# Field and barriers in a supercell with two inequivalent interfaces

## Problem

A periodic cell contains, along $z$, a NiGe slab, an undoped Ge layer and a TiN slab. The TiN meets the NiGe of the next period in a metal junction. The Ge layer extends from the NiGe interface at $z=0$ to the TiN interface at $z=L$.

(a) Derive the field in the Ge layer from the two p-type barriers, by two methods.

(b) Obtain both barriers from the valence band edge read at two planes inside the layer.

(c) State what each derivation assumes.

**Conventions.** The elementary charge is $e>0$. Barriers are energies measured from the valence band edge $E_v$ up to the Fermi level $E_F$:

$$\phi_{p1}=E_F-E_v(0),\qquad \phi_{p2}=E_F-E_v(L).$$

Here $E_v(0)$ and $E_v(L)$ are the values of the straight interior band edge extrapolated to the interface planes. The signed field $\mathcal E$ is positive when it points from NiGe to TiN, and $F=|\mathcal E|$. All potentials are macroscopic averages, with the atomic oscillations removed.

**Data of the model cell.** The layer has an assumed thickness $L$ of 6 nm. Assumed readings of $u(z)=E_F-E_v(z)$ are $u_a$ = 0.24 eV at $z_a$ = 2 nm and $u_b$ = 0.38 eV at $z_b$ = 4 nm. Ge is given the band gap 0.66 eV (compiled value, Wing 2021) and the relative permittivity 16.2 (compiled value, Ioffe Institute). Both values refer to 300 K and are carried over as parameters of a model with zero-temperature occupation.

## Answer

$$\boxed{\mathcal E=\frac{\phi_{p1}-\phi_{p2}}{eL},\qquad F=\frac{|\phi_{p1}-\phi_{p2}|}{eL}}$$

$$\boxed{\phi_{p1}=\frac{z_b u_a-z_a u_b}{z_b-z_a},\qquad \phi_{p2}=\frac{(L-z_a)u_b-(L-z_b)u_a}{z_b-z_a}}$$

## Derivation 1: Poisson equation and common Fermi level

**Step 1: the field is uniform.** The interior of the undoped layer carries no free or fixed charge, and its permittivity $\varepsilon$ is uniform. Gauss's law gives

$$\frac{d(\varepsilon\mathcal E)}{dz}=0,$$

so $\mathcal E$ is constant there.

**Step 2: the band edge is a straight line.** With the electrostatic potential $\psi$, the edge follows the electron's potential energy: $E_v(z)=-e\psi(z)+\text{const}$. Since $\mathcal E=-d\psi/dz$,

$$\frac{dE_v}{dz}=e\mathcal E,\qquad E_v(z)=E_v(0)+e\mathcal E z.$$

**Step 3: the Fermi level connects the ends.** The metals exchange electrons through their junction. In equilibrium both have the same $E_F$. Subtracting the two barrier definitions gives

$$\phi_{p1}-\phi_{p2}=E_v(L)-E_v(0)=e\mathcal E L.$$

Division by $eL$ gives the field.

**Step 4: the potential is still periodic.** Let $\bar V$ be the averaged potential energy of an electron. In the metals, $E_F-\bar V$ equals the bulk constants $m_1$ (NiGe) and $m_2$ (TiN). In Ge, $E_v-\bar V$ equals the bulk constant $\Delta_v$. The changes of $\bar V$ over one period are:

| Part of the cell | Change of $\bar V$ |
|---|---|
| NiGe to Ge | $m_1-\phi_{p1}-\Delta_v$ |
| across Ge | $\phi_{p1}-\phi_{p2}$ |
| Ge to TiN | $\phi_{p2}+\Delta_v-m_2$ |
| TiN to next NiGe | $m_2-m_1$ |

Their sum is zero. A field in Ge is therefore compatible with a periodic potential, because the interface steps compensate the drop across the layer.

**Step 5: extrapolation separates the barriers.** Steps 2 and 3 give

$$u(z)=\phi_{p1}-e\mathcal E z.$$

Two readings fix the slope:

$$e\mathcal E=\frac{u_a-u_b}{z_b-z_a}.$$

Then $\phi_{p1}=u_a+e\mathcal E z_a$ and $\phi_{p2}=u_a-e\mathcal E(L-z_a)$. Inserting the slope gives the two boxed barrier formulas. In a calculation, the readings follow from $u(z)=E_F-\bar V(z)-\Delta_v$, with $\Delta_v$ taken from bulk Ge in the same state of strain.

## Derivation 2: minimum of the energy

This route does not presuppose a common Fermi level. It finds the charge that the metals exchange.

**Step 1: reference state.** The metal slabs are thick enough to have field-free interiors. The junction is replaced by a thin wire that passes electrons and whose own energy does not depend on the exchanged charge. Initially no charge has been exchanged and the Ge bands are flat. Measured from the common flat valence edge, the Fermi levels lie at $\phi_{p1}$ in NiGe and $\phi_{p2}$ in TiN.

**Step 2: energy of exchange.** Let $n$ electrons per area pass from NiGe to TiN; negative $n$ means the reverse. The Ge-facing side of NiGe then carries the sheet charge $\sigma=en$, and that of TiN carries $-\sigma$. The metals act as reservoirs, so the difference of their initial Fermi levels contributes

$$-n(\phi_{p1}-\phi_{p2})=-\frac{\sigma}{e}(\phi_{p1}-\phi_{p2}).$$

**Step 3: energy of the field.** Gauss's law gives $\mathcal E=\sigma/\varepsilon$ between the sheets. The field energy per area is

$$\int_0^L\frac{\varepsilon\mathcal E^2}{2}\,dz=\frac{\sigma^2L}{2\varepsilon}.$$

**Step 4: minimum.** The total energy change per area is

$$w(\sigma)=\frac{\sigma^2L}{2\varepsilon}-\frac{\sigma}{e}(\phi_{p1}-\phi_{p2}).$$

Setting its derivative to zero gives

$$\frac{\sigma L}{\varepsilon}=\frac{\phi_{p1}-\phi_{p2}}{e},\qquad \sigma=\frac{\varepsilon(\phi_{p1}-\phi_{p2})}{eL}.$$

The second derivative is $L/\varepsilon>0$, so this is a minimum. The field $\mathcal E=\sigma/\varepsilon$ is the boxed result, and $\varepsilon$ has cancelled.

**Step 5: Fermi level and band edge.** After the exchange, the Fermi level of NiGe lies above that of TiN by $\phi_{p1}-\phi_{p2}-e\mathcal E L$. The minimum condition makes this difference zero, so the common Fermi level is now a result. The edge starts at $E_F-\phi_{p1}$ and rises with slope $e\mathcal E$. This again gives $u(z)=\phi_{p1}-e\mathcal E z$. Evaluating this line at $z_a$ and $z_b$ gives two linear equations for $\phi_{p1}$ and $\mathcal E$; their solution, with $\phi_{p2}=u(L)$, is the boxed pair of barriers.

## Numerical solution for the model cell

| Quantity | Value |
|---|---|
| Signed field $\mathcal E$ | −0.0700 V/nm |
| p-type barrier at NiGe, $\phi_{p1}$ | 0.100 eV |
| p-type barrier at TiN, $\phi_{p2}$ | 0.520 eV |
| n-type barrier at NiGe, $E_g-\phi_{p1}$ | 0.560 eV |
| n-type barrier at TiN, $E_g-\phi_{p2}$ | 0.140 eV |
| Exchanged electrons per area, magnitude | 6.27 × 10¹² cm⁻² |

The field is negative: it points from TiN to NiGe, and the Ge-facing side of NiGe carries the negative sheet charge.

**Check of the charge-free premise.** Both p-type barriers lie between zero and the band gap. Since $u(z)$ is linear, $E_F$ lies in the gap throughout the layer. With zero-temperature occupation, neither band edge supplies carriers.

The energy relative to the Fermi level, $E-E_F$, is plotted against $z$ for the valence band edge $E_v$ and the conduction band edge $E_c=E_v+E_g$, with $L$ = 6 nm and $E_g$ = 0.66 eV held fixed. Both edges fall in parallel from NiGe to TiN, and $E_F$ stays between them. The line through the two readings meets the interface planes at $\phi_{p1}$ = 0.100 eV and $\phi_{p2}$ = 0.520 eV below $E_F$.

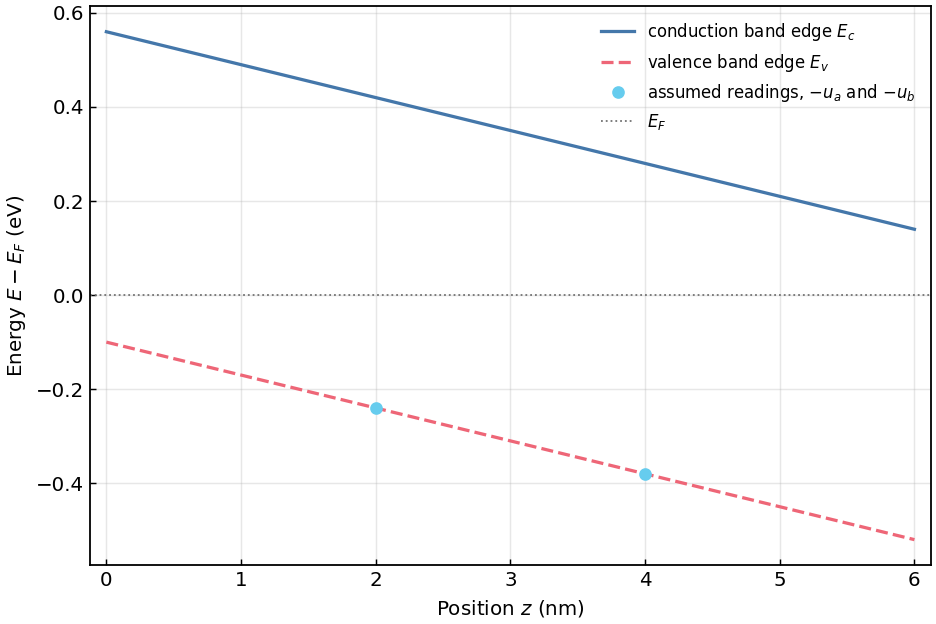

**Check at the midplane.** The line gives $u(L/2)=(\phi_{p1}+\phi_{p2})/2$, here 0.310 eV. A midplane reading alone gives the mean of the barriers and does not separate them.

**Choice of interface plane.** Moving the NiGe plane into Ge by $d$ changes $\phi_{p1}$ by $-e\mathcal E d$. For an assumed $d$ of 0.1 nm the change is 7 meV. A barrier obtained in a field must therefore be stated together with its interface plane.

## What each route assumes

**Derivation 1** assumes a charge-free, uniform Ge interior, a band edge that follows the averaged potential rigidly, and one Fermi level. The readings must come from the straight interior part of the edge. The barriers are those present in the cell, at the field present in the cell. They may depend on that field.

**Derivation 2** assumes a linear dielectric, exchanged charge located at the two interface planes, metals that act as reservoirs, and barriers that keep their flat-band values when the field appears. The common Fermi level follows from the minimum.

**If the barriers respond to the field**, the two sets of barriers differ. Take a linear response with lengths $\delta_1,\delta_2$ and flat-band barriers $\phi_{p1}^0,\phi_{p2}^0$:

$$\phi_{p1}=\phi_{p1}^0-e\delta_1\mathcal E,\qquad \phi_{p2}=\phi_{p2}^0+e\delta_2\mathcal E.$$

Insertion into the result of Derivation 1 gives, for $L+\delta_1+\delta_2>0$,

$$\mathcal E=\frac{\phi_{p1}^0-\phi_{p2}^0}{e(L+\delta_1+\delta_2)}.$$

The boxed field formula remains valid with the barriers present in the cell. With flat-band barriers, $L$ is replaced by $L+\delta_1+\delta_2$. The two routes coincide when $\delta_1=\delta_2=0$, which is the premise of Derivation 2.